The D curve in panel (b) bothers me. Its black dot marks the bottom of the potential valley, and it lies below 1. So the atom's density is lower where the potential is zero than on the axis, at the top of the hump.

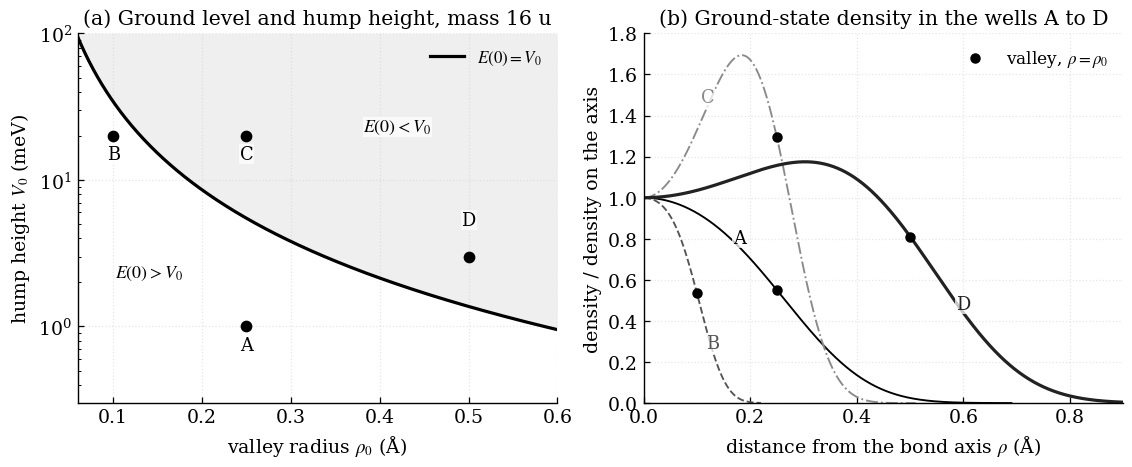

The model is an oxygen-like atom bridging two silicon atoms and moving sideways from the bond axis in

$$V(\rho)=V_0\left(\frac{\rho^2}{\rho_0^2}-1\right)^2 .$$

The silicon atoms are held still, motion along the bond is left out, and the well is perfectly round. The four wells are round-number choices, not fits to a crystal. The curves come from solving the radial Schrödinger equation numerically for the ground state, whose energy $E(0)$ is measured from the valley bottom.

**First suspicion: D is a borderline case.** The line in panel (a) is where the ground level just reaches the hump top. Above it, the density must rise on leaving the axis, as D's does. But D isn't close to the line: at $\rho_0=0.5$ Å the line is near 1.4 meV, and D's hump is 3 meV. The computed level is $E(0)=2.02$ meV, so the axis is classically forbidden by almost 1 meV. It still has more density than the valley bottom.

**How forbidden is it?** For 16 u, $\hbar^2/2m=0.131$ meV Å$^2$. At the hump top the decay length is

$$\left(\frac{0.131}{3-2.02}\right)^{1/2}\approx 0.37\ \text{Å}.$$

Setting $V=E(0)$ gives the classical turning points:

$$\rho=0.5\sqrt{1\pm\sqrt{2.02/3}}\ \text{Å}=0.21\ \text{and}\ 0.67\ \text{Å}.$$

The forbidden disc has a radius of only 0.21 Å, shorter than the decay length even where the barrier is highest. The wave function has no room to die away. That explains why the axis isn't empty, but not why it beats the valley.

**Second look: the peak is in the wrong place too.** D is highest near 0.30 Å, far inside the valley at 0.50 Å. The turning points give part of the reason. From the valley, the atom can go 0.29 Å inwards but only 0.17 Å outwards, because the outer wall is steeper. The middle of the allowed range is 0.44 Å. That moves the expected peak inwards, but not to 0.30 Å.

What's left may be geometry. Panel (b) shows density per unit *area*. The chance of finding the atom at a given *distance* carries an extra factor $\rho$, for the circumference. If the lopsided well accounts for the first part of the shift and the circumference for the rest, multiplying D by $\rho$ should bring its peak back to about 0.44 Å. Reading off the curve:

| $\rho$ (Å) | D | $\rho\,\times$ D |
|---|---:|---:|
| 0.30 | 1.18 | 0.35 |
| 0.40 | 1.09 | 0.44 |
| 0.45 | 0.97 | 0.44 |
| 0.50 | 0.81 | 0.41 |

The maximum is now between 0.40 and 0.45 Å. Good.

One success could be luck, since the middle of the allowed range is only a rule of thumb for a lopsided well. So try C. Its level is 10.8 meV under a 20 meV hump, which puts the turning points at 0.13 and 0.33 Å and the middle at 0.23 Å. The drawn curve peaks near 0.18 Å; multiplied by $\rho$, it peaks near 0.22 Å. It works again.

The direction of the second shift is no accident. At the top of the area density its slope is zero, so $\rho$ times the density is still rising there. The most likely distance must therefore lie outside the brightest ring.

So the odd dot is no contradiction. A small patch on D's axis does hold more probability than an equal patch at the valley bottom, but the valley has a whole circumference of patches. Compare a disc of radius 0.05 Å on the axis with the ring from 0.45 to 0.55 Å. The ring has 40 times the area and roughly 0.8 times the density, so it is about 32 times as likely to contain the atom.

**What would lift the dot above 1?** A higher hump, and C tells me how high is enough. The shape, with distance measured in units of $\rho_0$, depends only on $V_0\rho_0^2$, because the kinetic energy scale goes as $1/\rho_0^2$. Doubling C's valley radius to 0.5 Å and dividing its hump by four gives a 5 meV well directly above D in panel (a). Its valley dot would keep C's height, about 1.3. Somewhere between 3 and 5 meV, then, the valley density overtakes the axis density. That changeover is well above the drawn line.

Note to self: the shaded region promises a ring of maximum density, not a ring *in the valley*. Had I taken $\rho_0$ from the peak of D, I'd have made the valley radius 40% too small.